SIDEWALL FILM FROM REDEPOSITED ETCH PRODUCTS

Geometry. A long straight trench has vertical walls, width w and a flat floor. The floor recedes at speed R(t) ≥ 0. A fixed wall point lies at distance z below the mouth. The floor passes it, and h(t) is then the height of the point above the floor. H is the final value of h, so the final depth is z + H.

Film volume. c is the film volume that the products of one unit of etched volume would form if all of them stuck. s is the probability of sticking per wall hit, 0 < s ≤ 1. Fluxes are counted in film volume per area and time.

Premises.
(a) Products fly in straight lines without collisions. Flights and surface stays are so short that the floor stands still meanwhile.
(b) Floor and walls emit with the cosine law: the flux per solid angle is proportional to the cosine of the angle to the normal.
(c) The floor emits new product evenly and keeps none that returns. A molecule that leaves the mouth does not come back.
(d) Film stays where it forms, and w is held fixed. The walls are not etched.
(e) c and s do not depend on R.

T is the film thickness at the wall point due to these products.

PROBLEM 1. Flux from the floor

The floor emits the flux J per area. Find the flux that strikes a wall point at height h directly from the floor.

Solution. Put the wall point at x = 0, y = 0, with y along the trench. A floor element at (x, y) is at distance r, with r² = x² + y² + h². The cosine at the floor is h/r and the cosine at the wall is x/r. A cosine emitter sends J cosθ/π into unit solid angle, so the flux received is

(J/π) ∫₀ʷ dx ∫ dy h x / r⁴, with y from −∞ to ∞.

For a > 0, ∫ dy/(a² + y²)² = π/(2a³) over the full line. With a² = x² + h² this leaves

(J/2) ∫₀ʷ h x (x² + h²)^(−3/2) dx = (J/2) h [1/h − 1/√(h² + w²)].

The flux is therefore J F(h), with

F(h) = ½ [1 − h/√(h² + w²)].

Just above the floor F = ½. For h much larger than w, expansion gives F ≈ w²/(4h²).

PROBLEM 2. First-flight film under a receding floor

Let T₁ be the part of the film made by molecules that stick on their first flight from the floor, before any other surface is hit. Find T₁ for an arbitrary rate history R(t).

Solution. Each unit of area etches the volume R per time, so new product leaves with J = cR. The wall point gains

dT₁/dt = s c R F(h).

The height grows at dh/dt = R. Division removes the rate:

dT₁/dh = s c F(h).

During a pause R = 0, and neither T₁ nor h changes. Integration from h = 0 to H gives

T₁ = (cs/2) [H + w − √(H² + w²)].

The derivative of the bracket with respect to H is 1 − H/√(H² + w²), which returns 2F(H). A fast etch deposits faster for a shorter time, and the two factors cancel at every height.

PROBLEM 3. Limit of the first-flight film

Find the largest value of T₁ and the height at which a fraction η of it is reached. Account for the limit by a volume balance.

Solution. Write Φ(H) = H + w − √(H² + w²). Since (H + w)² − (H² + w²) = 2Hw,

Φ(H) = 2Hw / [H + w + √(H² + w²)].

The denominator exceeds 2H, so Φ < w at every finite H, and Φ → w as H → ∞. Hence

T₁ < csw/2, with T₁ → csw/2 as H → ∞.

For Φ = ηw the condition is √(H² + w²) = H + (1 − η)w. Squaring gives

H = w η(2 − η) / [2(1 − η)].

Half of the limit is reached at H = 3w/4. For η = 0.9 the height is 4.95 w.

Balance: one unit of recession releases the film volume cw per trench length. In a trench without upper end the two walls receive 2c∫₀^∞ F dh = cw on the first flight. Every molecule thus hits a wall on its first flight, a fraction s of them sticks there, and the two walls share the result equally. The remaining fraction 1 − s is still inside the trench.

PROBLEM 4. The second flight

A molecule that does not stick leaves the wall with the cosine law. Find the film that these molecules add on the opposite wall at their next hit. Take the wall point far below the mouth and let H → ∞.

Solution. An emitting wall element at height h′ faces the receiving point across the distance w. With u = h − h′ and r² = w² + u² + y², both cosines are w/r. The y-integral of Problem 1 gives the kernel

K(u) = w² / [2(u² + w²)^(3/2)].

A wall that emits E(h′) per area therefore sends ∫ E(h′) K(h − h′) dh′ to height h opposite. The antiderivative of K is u/[2√(u² + w²)]. Over all u the kernel integrates to one. From height h′, the part that lands opposite above floor level is

∫ K(u) du from −h′ to ∞ = ½ [1 + h′/√(h′² + w²)] = 1 − F(h′).

The other part, F(h′), is aimed below floor level and meets the floor.

Per unit recession, the first flight brings cF(h′) to each wall, and (1 − s)cF(h′) leaves again. As the floor recedes, the wall point passes through all heights h. Integration over h and h′ gives the second-flight film

T₂ = s(1 − s)c ∫₀^∞ F(1 − F) dh′.

The product is simple:

F(1 − F) = ¼ [1 − h′²/(h′² + w²)] = w² / [4(h′² + w²)].

Its integral is πw/8. Therefore

T₁ + T₂ → (csw/2) [1 + (1 − s)π/4].

For s < 1 this exceeds csw/2. The quantity csw/2 limits the first-flight part, while a limit on the whole film has to include all later hits.

PROBLEM 5. Bound on the whole film

Show that T ≤ cw/2 for every s, every H, every z and every rate history.

Solution. Let g_D(h) be the thickness gained at height h per unit recession when the trench has depth D. All hits are included. By premise (e) and the quasi-static premise (a), g_D contains no R.

Step 1, paths. g_D is a sum over paths that start on the floor and end by sticking at height h. A path that sticks at its n-th wall hit has the weight s(1 − s)^(n−1) times a product of geometric factors. None of these factors is negative. Now raise the mouth while the floor stays in place. Every old path remains open, and new paths by way of the added wall appear. Hence

g_D(h) ≤ g_D′(h) for D < D′.

Step 2, balance. One unit of recession releases cw per trench length. This volume either sticks to the two walls or leaves through the mouth. The walls are mirror images, so

∫₀ᴰ g_D(h) dh ≤ cw/2.

Step 3, recession. When the wall point is at height h, the trench depth is z + h. Thus

T = ∫₀ᴴ g_(z+h)(h) dh.

By step 1 the depth z + h may be replaced by the final depth z + H, which can raise the integral but not lower it. By step 2,

T ≤ ∫₀ᴴ g_(z+H)(h) dh ≤ cw/2.

The first flight is one of the non-negative contributions to T. Together,

(cs/2) [H + w − √(H² + w²)] ≤ T ≤ cw/2.

At s = 1 no molecule makes a second flight, and T equals the left side. Two opposite films narrow the trench by at most cw, a fraction c of its width. A c much smaller than one is thus enough to keep w nearly fixed, as premise (d) assumes.

PROBLEM 6. Can low sticking lower the bound?

Decide whether a bound smaller than cw/2, valid at all depths, exists for some fixed s > 0.

Solution. Consider a trench without upper end. By Problem 3 every flight from the floor ends on a wall. By Problem 4 every flight from a wall ends on the opposite wall or on the floor. A molecule therefore keeps hitting walls until it sticks. It sticks at hit n with probability s(1 − s)^(n−1), and

Σ s(1 − s)^(n−1) = 1, summed over n = 1, 2, …

The mean number of hits is 1/s. Low sticking is made up for by more hits, and the whole volume cw ends on the walls:

∫₀^∞ g_∞(h) dh = cw/2.

A path with finitely many hits fits into a trench of finite depth. Hence g_(z+h)(h) rises to g_∞(h) as z → ∞. Letting z → ∞ and then H → ∞ gives T → cw/2 for each fixed s > 0. No smaller bound holds at all depths.

PROBLEM 7. A trench of finite depth

At finite depth some product escapes, and s matters. Bracket T by two static trenches and set up their evaluation.

Solution. The upper value is already in Problem 5:

T ≤ U = ∫₀ᴴ g_(z+H)(h) dh.

For a lower value let z ≤ H. For h ≤ z, step 1 gives g_(z+h)(h) ≥ g_z(h). Dropping the heights above z,

T ≥ V = ∫₀ᶻ g_z(h) dh.

V is the film volume per wall and unit recession in a trench of depth z.

To evaluate both, divide each wall into strips of height Δ, numbered 0, 1, 2, … from the floor. The strip model assumes that each strip, and the floor as a whole, re-emits evenly over its area. Let L_m = √(w² + m²Δ²).

Floor to strip j, both walls counted:
a_j = [Φ((j+1)Δ) − Φ(jΔ)]/w = (Δ − L_(j+1) + L_j)/w.

Strip i to the floor, by averaging F over the strip:
r_i = (Δ − L_(i+1) + L_i)/(2Δ).

Strip i to the opposite strip j, with m = j − i. Since K is half the second derivative of √(u² + w²),
B_ij = (L_(m+1) − 2L_m + L_(m−1))/(2Δ).

Let N_j be the mean number of hits on strip pair j per molecule released. A hit comes from the floor's first emission, from the opposite wall, or from a wall by way of the floor:

N_j = a_j + (1 − s) Σ_i N_i M_ij, with M_ij = B_ij + r_i a_j.

In matrix form, with N and a as rows and 1 as the unit matrix,

N = a [1 − (1 − s)M]⁻¹.

Strip pair j collects the volume c w s N_j per unit recession, half of it on each wall. Hence

U = (csw/2) Σ N_j over the strips below H, trench depth z + H,
V = (csw/2) Σ N_j over all strips, trench depth z.

From each strip some molecules reach the mouth directly, so each row of M sums to less than one. N then stays finite as s → 0, and U falls to zero in proportion to s. The order of limits decides: at fixed depth T vanishes with s, while at fixed s > 0 T approaches cw/2 when z → ∞ and then H → ∞.

PROBLEM 8. GeBrₓ between germanium fins in HBr–O₂

Germanium fins are etched in an HBr–O₂ plasma. The space between two fins is w = 40 nm wide. A wall point lies z = 80 nm below the mouth, and the floor ends H = 120 nm below the point. Find the limits on the film from redeposited GeBrₓ at etch rates of 1 and 4 nm/s.

Model. An assumed fraction p = 0.05 of the etched Ge atoms leaves as GeBrₓ that can form film. The other products are taken not to stick. Oxygen at the wall is taken to fix a GeBrₓ molecule with an assumed probability s = 0.1 per hit. A second assumed value, s = 0.02, shows the effect of weaker fixing. In the film each Ge atom takes up an assumed ν = 2 times its volume in the etched solid. Premises (a) to (e) hold.

Solution. Counting Ge atoms makes the number x of bromine atoms drop out. One unit of etched volume supplies the fraction p of its Ge atoms, and these fill ν times their former volume:

c = pν = 0.100.

The bound for every s, every depth and both etch rates is

T ≤ cw/2 = 2 nm.

For this geometry the formula of Problem 2 and the strip model of Problem 7 give, with thicknesses in nm:

s | first flight T₁ | lower value V | upper value U | cw/2
0.1 | 0.168 | 0.537 | 0.958 | 2
0.02 | 0.0335 | 0.137 | 0.343 | 2

The strips are w/4 high. Doubling their height changes U at s = 0.1 by 0.41 percent.

In both rows V is larger than csw/2, which is 0.200 nm for s = 0.1 and 0.0400 nm for s = 0.02. Repeated hits thus carry the film past the first-flight limit. In both rows U is smaller than cw/2, because part of the product escapes through the mouth and part sticks to the walls above height H.

The plot below shows U, V and the first-flight film T₁ against the sticking probability s, with w = 40 nm, z = 80 nm, H = 120 nm and c = 0.100 held fixed. Towards small s all three fall, but V and U stay well above T₁, which leaves out the repeated hits. At s = 1 the upper value meets T₁, still below the bound cw/2.

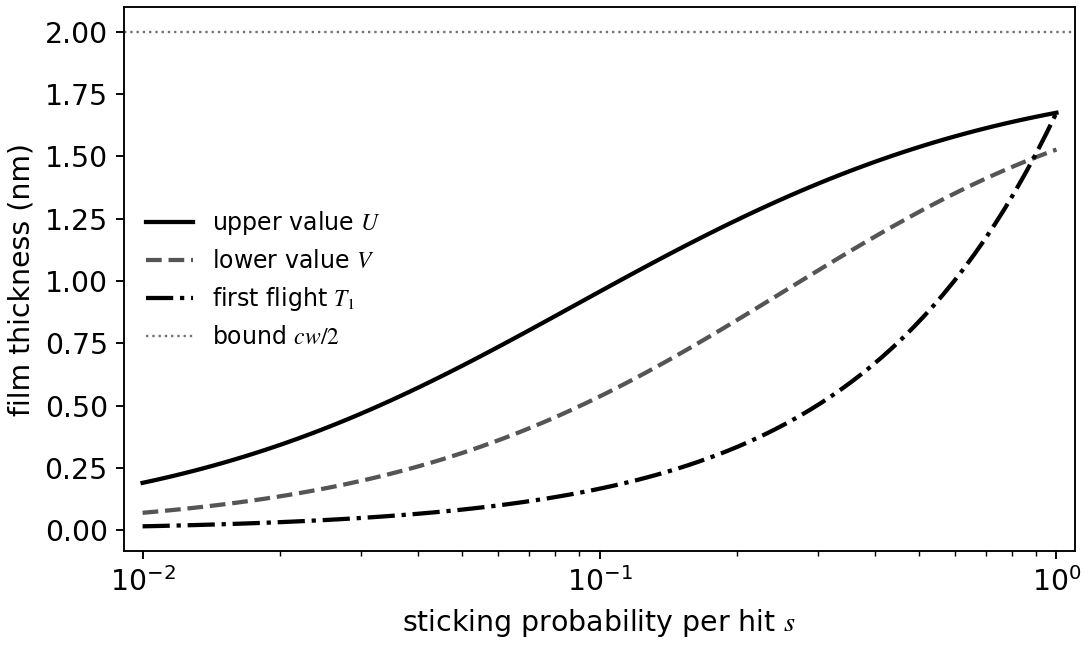

If each GeBrₓ molecule that can form film stuck at its first hit, s = 1, the thickness would be the first-flight value

T = (c/2) [H + w − √(H² + w²)] = 1.68 nm.

Etch rate. The floor takes 120 s to recede by H at the lower rate and 30 s at the higher one. The upper bound on the mean growth rate of the film, cwR/(2H), is 0.0167 nm/s and 0.0667 nm/s respectively. Multiplied by its own time, each gives the same 2 nm.

Space between fins. At fixed c the bound is proportional to w. Halving the space halves the bound, to 1 nm. The two films on facing fins narrow the space by at most the fraction c, here 10 percent, at either width.

Result. With c and s independent of the rate, redeposited floor product builds a sidewall film of at most cw/2 at any etch rate. Its first-flight part is (cs/2)[H + w − √(H² + w²)], which stays below csw/2.